# Appendix: Inferring the growth-rate maximum of silicon-germanium films from rates at two hydride fluxes

## Data and task

Polycrystalline silicon-germanium is deposited from SiH₄ and GeH₄ at 600 °C. The film has germanium fraction $x$, counted in atoms. The total flux $F$ is the number of hydride molecules striking unit area per unit time, and the growth rate $R$ is the number of Si and Ge atoms added to unit area per unit time. When $x$ is changed, the ratio of the two gases is changed and $F$ is held fixed.

The following readings were made for this exercise and rounded as data are. Rates and fluxes are in cm⁻² s⁻¹.

| Germanium fraction | Rate at $F_1$ = 10¹⁷ | Rate at $F_2$ = 2 × 10¹⁸ |
|---|---|---|
| 0 | 9.71 × 10¹³ | 6.65 × 10¹⁴ |
| 0.50 | 5.12 × 10¹³ | 8.85 × 10¹⁴ |

A further reading, at $x_m$ = 0.25 and flux $F_2$, gives $R_m$ = 9.16 × 10¹⁴ cm⁻² s⁻¹. It is kept out of the inference and serves as a check.

Each rate has an independent relative standard error $\eta$ = 0.02, rounding included. The germanium fraction $x_1$ = 0.50 has a standard error $\eta_x$ = 0.005. The films with $x=0$ are grown without GeH₄, so their composition has no error. The fluxes are taken as exact.

The task is to find how hydrogen desorption and sticking depend on $x$, to decide at each flux whether the growth rate has a maximum inside the alloy range $0<x<1$, and to give the standard errors of the answers.

## The two-site model

The premises are these:

- The surface has $N$ sites per unit area, and a fraction $\theta$ of them, randomly distributed, carries one hydrogen atom each.
- A hydride molecule needs two vacant sites to react. It does so with probability $s(1-\theta)^2$, where $s$ is the reactive sticking probability on the bare surface, averaged over the two gases.
- Each reacting molecule adds one atom to the film and leaves four hydrogen atoms on the surface. The number of sites stays $N$.
- Hydrogen leaves by first-order desorption. The constant $k_d$ is defined by the loss of hydrogen atoms, $k_dN\theta$ per unit area and time.
- At fixed temperature, $k_d\propto e^{bx}$ and $s\propto e^{-cx}$, with $b$ and $c$ positive.

In the steady state the hydrogen supplied equals the hydrogen lost, $4Fs(1-\theta)^2=k_dN\theta$. With

$$K=\frac{k_dN}{4},\qquad a=\frac{4Fs}{k_dN}=\frac{Fs}{K},$$

the balance and the growth rate are

$$a(1-\theta)^2=\theta,\qquad R=Fs(1-\theta)^2=K\theta. \tag{1}$$

As $\theta$ goes from 0 to 1, the left side of the balance falls from $a$ to 0 while the right side rises from 0 to 1. There is therefore one root in this interval,

$$\theta=\frac{2a}{2a+1+\sqrt{4a+1}}. \tag{2}$$

The quantity $K$ is the rate that would be reached at full coverage. It varies as $e^{bx}$, while $a=a_0e^{-(b+c)x}$, where $a_0$ is the value of $a$ at $x=0$.

## Where the maximum lies

The logarithm of the balance is $\ln a+2\ln(1-\theta)=\ln\theta$. Its derivative with respect to $x$ is

$$-(b+c)=\left(\frac1\theta+\frac{2}{1-\theta}\right)\frac{d\theta}{dx}
=\frac{1+\theta}{\theta(1-\theta)}\frac{d\theta}{dx}.$$

Since $\ln R=\ln K+\ln\theta$, it follows that

$$\frac{d\ln R}{dx}=b-(b+c)\frac{1-\theta}{1+\theta}. \tag{3}$$

A second differentiation gives

$$\frac{d^2\ln R}{dx^2}=-\frac{2(b+c)^2\theta(1-\theta)}{(1+\theta)^3}<0.$$

The slope of $\ln R$ thus falls steadily with $x$, and a stationary point is a maximum. Setting (3) to zero gives $b(1+\theta)=(b+c)(1-\theta)$, hence

$$\theta^*=\frac{c}{2b+c}. \tag{4}$$

The value of $a$ at this coverage is

$$a_c=\frac{\theta^*}{(1-\theta^*)^2}=\frac{c(2b+c)}{4b^2}.$$

Solving $a_0e^{-(b+c)x^*}=a_c$ for the composition yields

$$x^*=\frac{1}{b+c}\ln\frac{4b^2a_0}{c(2b+c)}. \tag{5}$$

The maximum lies at positive $x$ if $a_0>a_c$. Because $a_0$ is proportional to $F$, this condition is $F>F_c$, with

$$F_c=\frac{K_0}{s_0}\,\frac{c(2b+c)}{4b^2}, \tag{6}$$

where the subscript 0 denotes $x=0$. If $F<F_c$, the slope (3) is already negative at $x=0$, and the rate falls throughout the alloy range.

## From the rates to the parameters

Let $R_{ji}$ be the rate at composition $x_j$, with $x_0=0$, and flux $F_i$. Dividing the rate in (1) by the flux and taking the square root gives

$$y_{ji}=\sqrt{\frac{R_{ji}}{F_i}}=\sqrt{s_j}\left(1-\frac{R_{ji}}{K_j}\right). \tag{7}$$

At one composition, $y$ is a straight line in $R$. Its value at $R=0$ is $\sqrt{s_j}$, and it reaches zero at $R=K_j$. Two fluxes fix the line:

$$K_j=\frac{y_{j1}R_{j2}-y_{j2}R_{j1}}{y_{j1}-y_{j2}},\qquad
s_j=\left(\frac{y_{j1}R_{j2}-y_{j2}R_{j1}}{R_{j2}-R_{j1}}\right)^2. \tag{8}$$

The two compositions then give

$$b=\frac{1}{x_1}\ln\frac{K_1}{K_0},\qquad c=\frac{1}{x_1}\ln\frac{s_0}{s_1}. \tag{9}$$

For the silicon film, (8) gives $K_0$ = 1.47 × 10¹⁵ cm⁻² s⁻¹ and $s_0$ = 0.00111. For the alloy film it gives $K_1$ = 1.19 × 10¹⁶ cm⁻² s⁻¹ and $s_1$ = 5.16 × 10⁻⁴. Equation (9) turns these into $b$ = 4.19 and $c$ = 1.54.

The coverages $\theta_{ji}=R_{ji}/K_j$ follow at once:

| Germanium fraction | Coverage at $F_1$ | Coverage at $F_2$ |
|---|---|---|
| 0 | 0.0662 | 0.454 |
| 0.50 | 0.00430 | 0.0743 |

The site density has not been needed. With an assumed $N$ = 7 × 10¹⁴ cm⁻², the desorption constant of the model at $x=0$ is $k_d=4K_0/N$ = 8.38 s⁻¹. Another choice of $N$ changes $k_d$ in inverse proportion and leaves $a_0$, $b$, $c$ and $x^*$ as they are.

The exponent $b$ can also be expressed as an energy. Suppose that $k_d$ has an Arrhenius form whose prefactor does not depend on $x$ and whose barrier is $E_0-gx$. Then $b=g/(k_BT)$, and at the deposition temperature $g$ = 0.315 eV.

## The answer at each flux

The coverage at the maximum is $\theta^*$ = 0.155, and the threshold is $a_c$ = 0.217. The critical flux is $F_c$ = 2.86 × 10¹⁷ cm⁻² s⁻¹, which lies between the two fluxes of the data.

**Flux $F_1$.** Here $a_0$ = 0.0760, which is below $a_c$. Equation (5) places the stationary point at $x$ = −0.183, outside the alloy range. The maximum has vanished: adding germanium lowers the growth rate from the start. The silicon surface is already less covered than $\theta^*$, so the gain from faster desorption is smaller than the loss from lower sticking.

**Flux $F_2$.** Here $a_0$ = 1.52, and the maximum lies at $x^*$ = 0.340, between the two compositions used in the inference. The rate there is

$$R^*=K_0e^{bx^*}\theta^*,$$

which equals 9.43 × 10¹⁴ cm⁻² s⁻¹, or 1.42 times the silicon rate at the same flux.

Four readings determine four parameters, so they do not test the model. The fifth reading does. At $x_m$, with $a=a_0e^{-(b+c)x_m}$ inserted in (2), the predicted rate $K_0e^{bx_m}\theta$ is 9.21 × 10¹⁴ cm⁻² s⁻¹. It differs from the reading by less than the standard error $\eta R_m$ of that reading.

The growth rate, divided by the silicon rate at the same flux, is plotted against $x$ at 600 °C for the fixed fluxes $F_1$, $F_c$ and $F_2$, with the inferred $K_0$, $s_0$, $b$ and $c$. At $F_2$ the curve rises to its maximum at $x^*$ = 0.340 and passes close to the check reading, while at $F_1$ it falls from the start. The curve for $F_c$ separates the two cases: it leaves $x=0$ with zero slope and then falls.

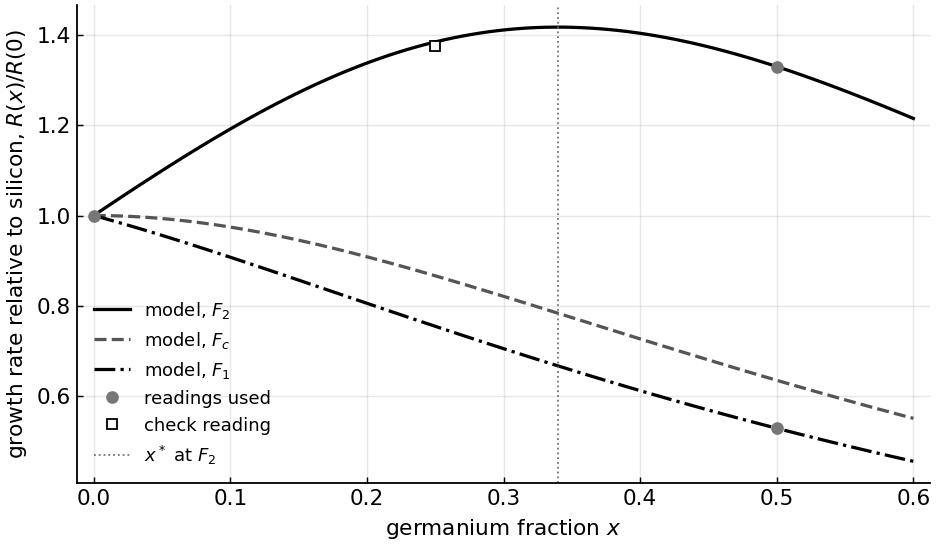

## How the rate errors reach $K$ and $s$

Let $\varepsilon_{ji}=\delta R_{ji}/R_{ji}$ be a small relative error. The logarithm of the rate in (1) is

$$\ln R_{ji}=\ln F_i+\ln s_j+2\ln(1-R_{ji}/K_j).$$

To first order,

$$\varepsilon_{ji}=\delta\ln s_j-\frac{2\theta_{ji}}{1-\theta_{ji}}\left(\varepsilon_{ji}-\delta\ln K_j\right).$$

Multiplication by $1-\theta_{ji}$ and collection of terms give

$$(1+\theta_{ji})\,\varepsilon_{ji}=(1-\theta_{ji})\,\delta\ln s_j+2\theta_{ji}\,\delta\ln K_j. \tag{10}$$

For each composition these are two linear equations, one per flux. With $\Delta_j=\theta_{j2}-\theta_{j1}$ their solution is

$$\delta\ln K_j=\sum_iP_{ji}\varepsilon_{ji},\qquad \delta\ln s_j=\sum_iQ_{ji}\varepsilon_{ji},$$

$$P_{j1}=-\frac{(1-\theta_{j2})(1+\theta_{j1})}{2\Delta_j},\qquad
P_{j2}=\frac{(1-\theta_{j1})(1+\theta_{j2})}{2\Delta_j},$$

$$Q_{j1}=\frac{\theta_{j2}(1+\theta_{j1})}{\Delta_j},\qquad
Q_{j2}=-\frac{\theta_{j1}(1+\theta_{j2})}{\Delta_j}. \tag{11}$$

These weights show what small coverage does to the inference. When $\theta_{j1}\to0$, $Q_{j1}\to1$ and $Q_{j2}\to0$, so the low-flux reading alone fixes $s_j$. In the same limit $P_{j1}\to-(1-\theta_{j2})/(2\theta_{j2})$ and $P_{j2}\to(1+\theta_{j2})/(2\theta_{j2})$. The relative standard error of $K_j$ becomes

$$\frac{\eta}{\theta_{j2}}\sqrt{\frac{1+\theta_{j2}^2}{2}},$$

which grows without bound as the coverage at the higher flux tends to zero. For the data, (11) gives relative standard errors of 3.8 % for $K_0$ and 20 % for $K_1$, against 2.5 % for $s_0$ and 2.1 % for $s_1$.

## How they reach the critical flux and the maximum

At fixed $x_1$, equation (9) gives

$$\delta b=\frac{\delta\ln K_1-\delta\ln K_0}{x_1},\qquad
\delta c=\frac{\delta\ln s_0-\delta\ln s_1}{x_1}.$$

The differential of (6) contains $\delta c/c+(2\delta b+\delta c)/(2b+c)-2\delta b/b$. Collecting terms,

$$\delta\ln F_c=\delta\ln K_0-\delta\ln s_0+\frac{2(b+c)}{2b+c}\left(\frac{\delta c}{c}-\frac{\delta b}{b}\right). \tag{12}$$

Equation (5) can be written $(b+c)x^*=\ln(F/F_c)$. At fixed $F$ its differential is

$$\delta x^*=-\frac{\delta\ln F_c+x^*(\delta b+\delta c)}{b+c}. \tag{13}$$

The same four rate errors enter several terms of (12) and (13), so they must be collected before squares are added. With

$$v=\frac{2(b+c)}{(2b+c)x_1},\qquad A=\frac vb-\frac{x^*}{x_1},\qquad B=\frac vc+\frac{x^*}{x_1},$$

the weights $W_{ji}$ of $\varepsilon_{ji}$ in $\delta x^*$ are

$$W_{0i}=\frac{-(1+A)P_{0i}+(1-B)Q_{0i}}{b+c},\qquad
W_{1i}=\frac{AP_{1i}+BQ_{1i}}{b+c}, \tag{14}$$

and those in $\delta\ln F_c$ are

$$V_{0i}=\left(1+\frac vb\right)P_{0i}+\left(\frac vc-1\right)Q_{0i},\qquad
V_{1i}=-\frac vbP_{1i}-\frac vcQ_{1i}. \tag{15}$$

| Reading | Weight in $\delta x^*$ at $F_2$ | Weight in $\delta\ln F_c$ |
|---|---|---|
| $R_{01}$ | −0.143 | −0.539 |
| $R_{02}$ | −0.215 | 2.59 |
| $R_{11}$ | 0.555 | 2.06 |
| $R_{12}$ | −0.196 | −4.11 |

The low-flux reading on the alloy, $R_{11}$, has the largest weight in $x^*$. A repeat of that reading therefore reduces the variance of $x^*$ more than a repeat of any other single rate.

The composition error enters separately. By (9), $b$ and $c$ are proportional to $1/x_1$. The argument of the logarithm in (5) depends on $b/c$ and $a_0$, so $x^*$ is proportional to $x_1$, while $F_c$ does not depend on it. For independent errors,

$$\sigma_{x^*}^2=\eta^2\sum_{j,i}W_{ji}^2+\left(\frac{x^*\eta_x}{x_1}\right)^2,\qquad
\sigma_{\ln F_c}^2=\eta^2\sum_{j,i}V_{ji}^2. \tag{16}$$

The variances of $b$ and $c$ follow in the same way from $\delta b$, $\delta c$ and their proportionality to $1/x_1$.

| Quantity | Value | Standard error |
|---|---|---|
| $b$ | 4.19 | 0.41 |
| $c$ | 1.54 | 0.068 |
| $x^*$ at $F_2$ | 0.340 | 0.013 |
| $\ln(F_c/F_1)$ | 1.05 | 0.11 |

The flux $F_1$ lies below the critical flux by 9.9 standard errors of $\ln F_c$, and $F_2$ lies above it by 18. Within the model, the stated data errors leave both decisions standing: no maximum at $F_1$, and a maximum at $F_2$.

## Errors common to all readings

Suppose that every rate is wrong by the same factor $\lambda$. By (8), each $K_j$ and each $s_j$ is multiplied by $\lambda$. The ratios in (9) and the quotient $s_0/K_0$ do not change, so $b$, $c$, $a_0$, $F_c$ and $x^*$ are free of this error. To first order this appears as a zero sum of the weights in each column of the weight table.

Suppose instead that both fluxes are wrong by the same factor $\mu$. Then $s_j$ is divided by $\mu$, while $K_j$ and the products $F_is_j$ keep their values. The critical flux is multiplied by $\mu$, but $F_i/F_c$ and $x^*$ are unchanged. The position of the maximum can thus be inferred from relative rates and relative fluxes.